\section*{Reading a sticking probability from buried spheres}

Three spherical cavities of radius $R=5000$ nm lie under a flat surface. Each opens upward through a circular mouth of radius $a<R$, and the wall above the equator overhangs the rest. A film is deposited for $t=600$ s, and its thickness $h$ is read at the bottom of each cavity. The readings are made up for this exercise and rounded to one decimal.

\begin{center}
\begin{tabular}{ccc}
Cavity & $a$ (nm) & $h$ (nm)\\ \hline
1 & 3000 & 40.2\\
2 & 1400 & 23.7\\
3 & 4000 & 43.8
\end{tabular}
\end{center}

Each reading has an independent standard relative error $\varepsilon=1\,\%$. Radii and time are taken as free of error. Two quantities are unknown: the sticking probability $s$ and the flux $\Gamma_0$ that the gas sends onto an open flat surface. Cavities 1 and 2 will fix them, and cavity 3 will test the result.

\subsection*{Step 1: the flux balance}

The model rests on these premises. Particles do not collide inside the cavity. The gas above is isotropic, and nothing outside the mouth blocks it. Each impact sticks with the same probability $s$, where $0<s\le 1$. A particle that does not stick leaves at once from its point of impact with a cosine distribution, and one that leaves through the mouth does not return. The film is thin enough for the shape to be held fixed.

Let $\Gamma(x)$ be the number of impacts per area and time at wall point $x$. Then
\begin{equation}
\Gamma(x)=\Gamma_{\rm dir}(x)+(1-s)\int_{\rm wall}K(x,x')\,\Gamma(x')\,dA',
\qquad K=\frac{\cos\theta\cos\theta'}{\pi r^2}.
\label{eq:balance}
\end{equation}
Here $r$ is the distance from $x$ to $x'$, and $\theta,\theta'$ are the angles between the connecting line and the two inward normals.

\paragraph{Stop and predict.} Where on the sphere does a re-emitting point send the most particles per area?

\medskip
Nowhere in particular. A chord of a sphere meets both normals at the same angle, and $r=2R\cos\theta$. Hence
\begin{equation}
K=\frac{(r/2R)^2}{\pi r^2}=\frac{1}{4\pi R^2}.
\label{eq:kernel}
\end{equation}

\subsection*{Step 2: the direct flux}

The isotropic gas supplies $\Gamma_0/\pi$ particles per time, solid angle and area normal to the flight direction. Extend the sphere over the mouth by its missing cap. Every line from $x$ through the mouth meets the cap once, and every cap point is seen from $x$ through the mouth. With $d\Omega=\cos\theta'\,dA'/r^2$ on the cap,
\begin{equation}
\Gamma_{\rm dir}=\frac{\Gamma_0}{\pi}\int_{\rm mouth}\cos\theta\,d\Omega
=\Gamma_0\int_{\rm cap}K\,dA'=f\,\Gamma_0 .
\label{eq:direct}
\end{equation}
The cap has height $R-\sqrt{R^2-a^2}$ and area $2\pi R$ times that height, so
\begin{equation}
f=\frac12\left(1-\sqrt{1-\frac{a^2}{R^2}}\right).
\label{eq:f}
\end{equation}
The wall covers the remaining fraction of the sphere, which gives the sum rule
\begin{equation}
\frac{\Gamma_{\rm dir}}{\Gamma_0}+\int_{\rm wall}K\,dA'=f+(1-f)=1 .
\label{eq:sum}
\end{equation}

\subsection*{Step 3: the closed solution}

Neither term on the right of \eqref{eq:balance} depends on $x$, so $\Gamma$ is uniform over the wall:
\begin{equation}
\Gamma=f\Gamma_0+(1-s)(1-f)\Gamma .
\end{equation}
With $u=(1-f)/f$, the solution is
\begin{equation}
\frac{\Gamma}{\Gamma_0}=\frac{f}{1-(1-s)(1-f)}=\frac{1}{1+su}.
\label{eq:solution}
\end{equation}

Iterating the balance gives the same result as a sum over bounces, $f\sum_n q^n$ with $q=(1-s)(1-f)$. After $N$ terms the missing share of the total is $q^N$, which is smaller than $(1-s)^N$ for $s<1$. Since $f>0$, the sum also converges at $s=0$.

\paragraph{Stop and predict.} What happens to $\Gamma/\Gamma_0$ when $s\to0$ at fixed mouth size?

\medskip
It tends to 1 for every $f>0$. This is the conformal limit: the cavity wall receives the same flux as the open surface. A uniform film inside one sphere does not prove this limit, because \eqref{eq:solution} is uniform over the wall for every $s$. The information on $s$ lies in the comparison between cavities.

\subsection*{Step 4: a straight line}

Let the film contain $n$ deposited particles per volume. Its thickness is $h=s\Gamma t/n$. Define $H=\Gamma_0t/n$, the thickness an open surface would gain if every impact stuck. Then
\begin{equation}
\frac1h=\frac1H\left(\frac1s+u\right).
\label{eq:line}
\end{equation}
Plotted against $u$, the reciprocal thickness is a line with slope $1/H$ and intercept $1/(sH)$. Two cavities determine both:
\begin{equation}
H=\frac{(u_2-u_1)h_1h_2}{h_1-h_2},\qquad
s=\frac{h_1-h_2}{D},\qquad D=u_2h_2-u_1h_1 .
\label{eq:inverse}
\end{equation}

From \eqref{eq:f}, $f_1=0.100$ and $f_2=0.0200$, so $u_1=9$ and $u_2=49$. The readings give
\begin{equation}
s=0.0206,\qquad H=2310\ \mathrm{nm}.
\end{equation}
For an assumed density $n=25$ nm$^{-3}$, the flux is $\Gamma_0=nH/t=96.2$ nm$^{-2}$\,s$^{-1}$. The ratio $\Gamma/\Gamma_0$ is 0.843 in cavity 1 and 0.497 in cavity 2.

\subsection*{Step 5: how errors carry through}

\paragraph{Stop and predict.} Suppose the thickness gauge reads both films too thick by the same small percentage. Which inferred parameter changes?

\medskip
Write $e_i=\delta h_i/h_i$ and differentiate the logarithms of \eqref{eq:inverse}. To first order,
\begin{align}
\frac{\delta H}{H}&=e_1+e_2-\frac{h_1e_1-h_2e_2}{h_1-h_2}
=\frac{h_1e_2-h_2e_1}{h_1-h_2},\\
\frac{\delta s}{s}&=\frac{h_1e_1-h_2e_2}{h_1-h_2}-\frac{u_2h_2e_2-u_1h_1e_1}{D}
=\frac{H}{D}\,(e_1-e_2).
\label{eq:ds}
\end{align}
A common error $e_1=e_2=e$ leaves $s$ unchanged and shifts $H$ by the fraction $e$.

Independent errors add in quadrature:
\begin{equation}
\frac{\sigma_s}{s}=\sqrt2\,\frac{H}{D}\,\varepsilon,\qquad
\frac{\sigma_H}{H}=\frac{\sqrt{h_1^2+h_2^2}}{h_1-h_2}\,\varepsilon .
\end{equation}
These are 4.1\,\% for $s$ and 2.8\,\% for $H$. Thus $s=0.0206\pm0.0008$. With $n$ taken as free of error, $\Gamma_0$ has the same relative error as $H$.

\paragraph{Stop and predict.} Would a much smaller $s$ be easier to measure with these two cavities?

\medskip
Insert \eqref{eq:line} into the amplification factor $H/D$:
\begin{equation}
\frac HD=\frac{(1+su_1)(1+su_2)}{s(u_2-u_1)}
=\frac{1/s+u_1+u_2+su_1u_2}{u_2-u_1}.
\label{eq:amp}
\end{equation}
It diverges as $s\to0$. In the conformal limit both thicknesses approach $sH$, so the data fix this product but not its factors. The sum $1/s+su_1u_2$ is smallest at $s=1/\sqrt{u_1u_2}$, here 0.0476, where the factor equals 2.50. At the inferred $s$ it is 2.89.

\subsection*{Step 6: test the third cavity}

\paragraph{Stop and predict.} Cavity 3 has the widest mouth. Should its film be thicker or thinner than that in cavity 1?

\medskip
A wider mouth means a larger $f$ and a smaller $u$, so the film is thicker. With $u_3=4$, equation \eqref{eq:line} predicts $h_3^{\rm p}=44.0$ nm.

The errors of $s$ and $H$ come from the same readings and are correlated, so the error of the prediction is best taken from those readings directly. The line through the first two points gives
\begin{equation}
\frac1{h_3^{\rm p}}=\frac{w_1}{h_1}+\frac{w_2}{h_2},\qquad
w_1=\frac{u_2-u_3}{u_2-u_1},\quad w_2=\frac{u_3-u_1}{u_2-u_1},
\end{equation}
and therefore
\begin{equation}
\frac{\sigma_{\rm p}}{h_3^{\rm p}}=\varepsilon\,h_3^{\rm p}
\sqrt{\left(\frac{w_1}{h_1}\right)^2+\left(\frac{w_2}{h_2}\right)^2}.
\end{equation}
This gives $\sigma_{\rm p}=0.55$ nm. Combined in quadrature with the error $\varepsilon h_3$ of the third reading, the standard error of the difference is 0.70 nm. The reading and the prediction differ by 0.23 nm, which is less than that error. The third cavity is consistent with the inferred $s$ and $H$.

The reading from cavity 3 is compared with the line \eqref{eq:line} fixed by cavities 1 and 2, drawn as $1/h$ against $u$ for $s=0.0206$ and $H=2310$ nm. The third point took no part in fixing the line, yet it lies close to it.

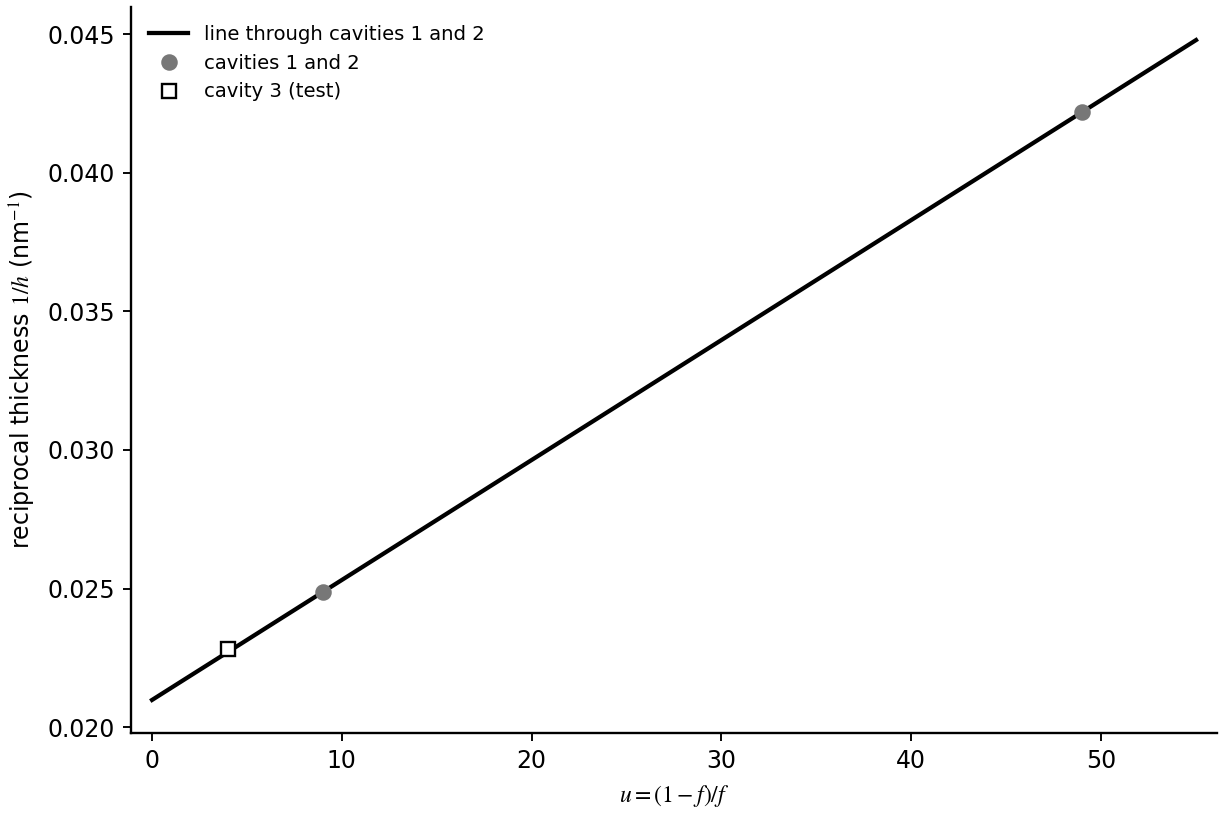

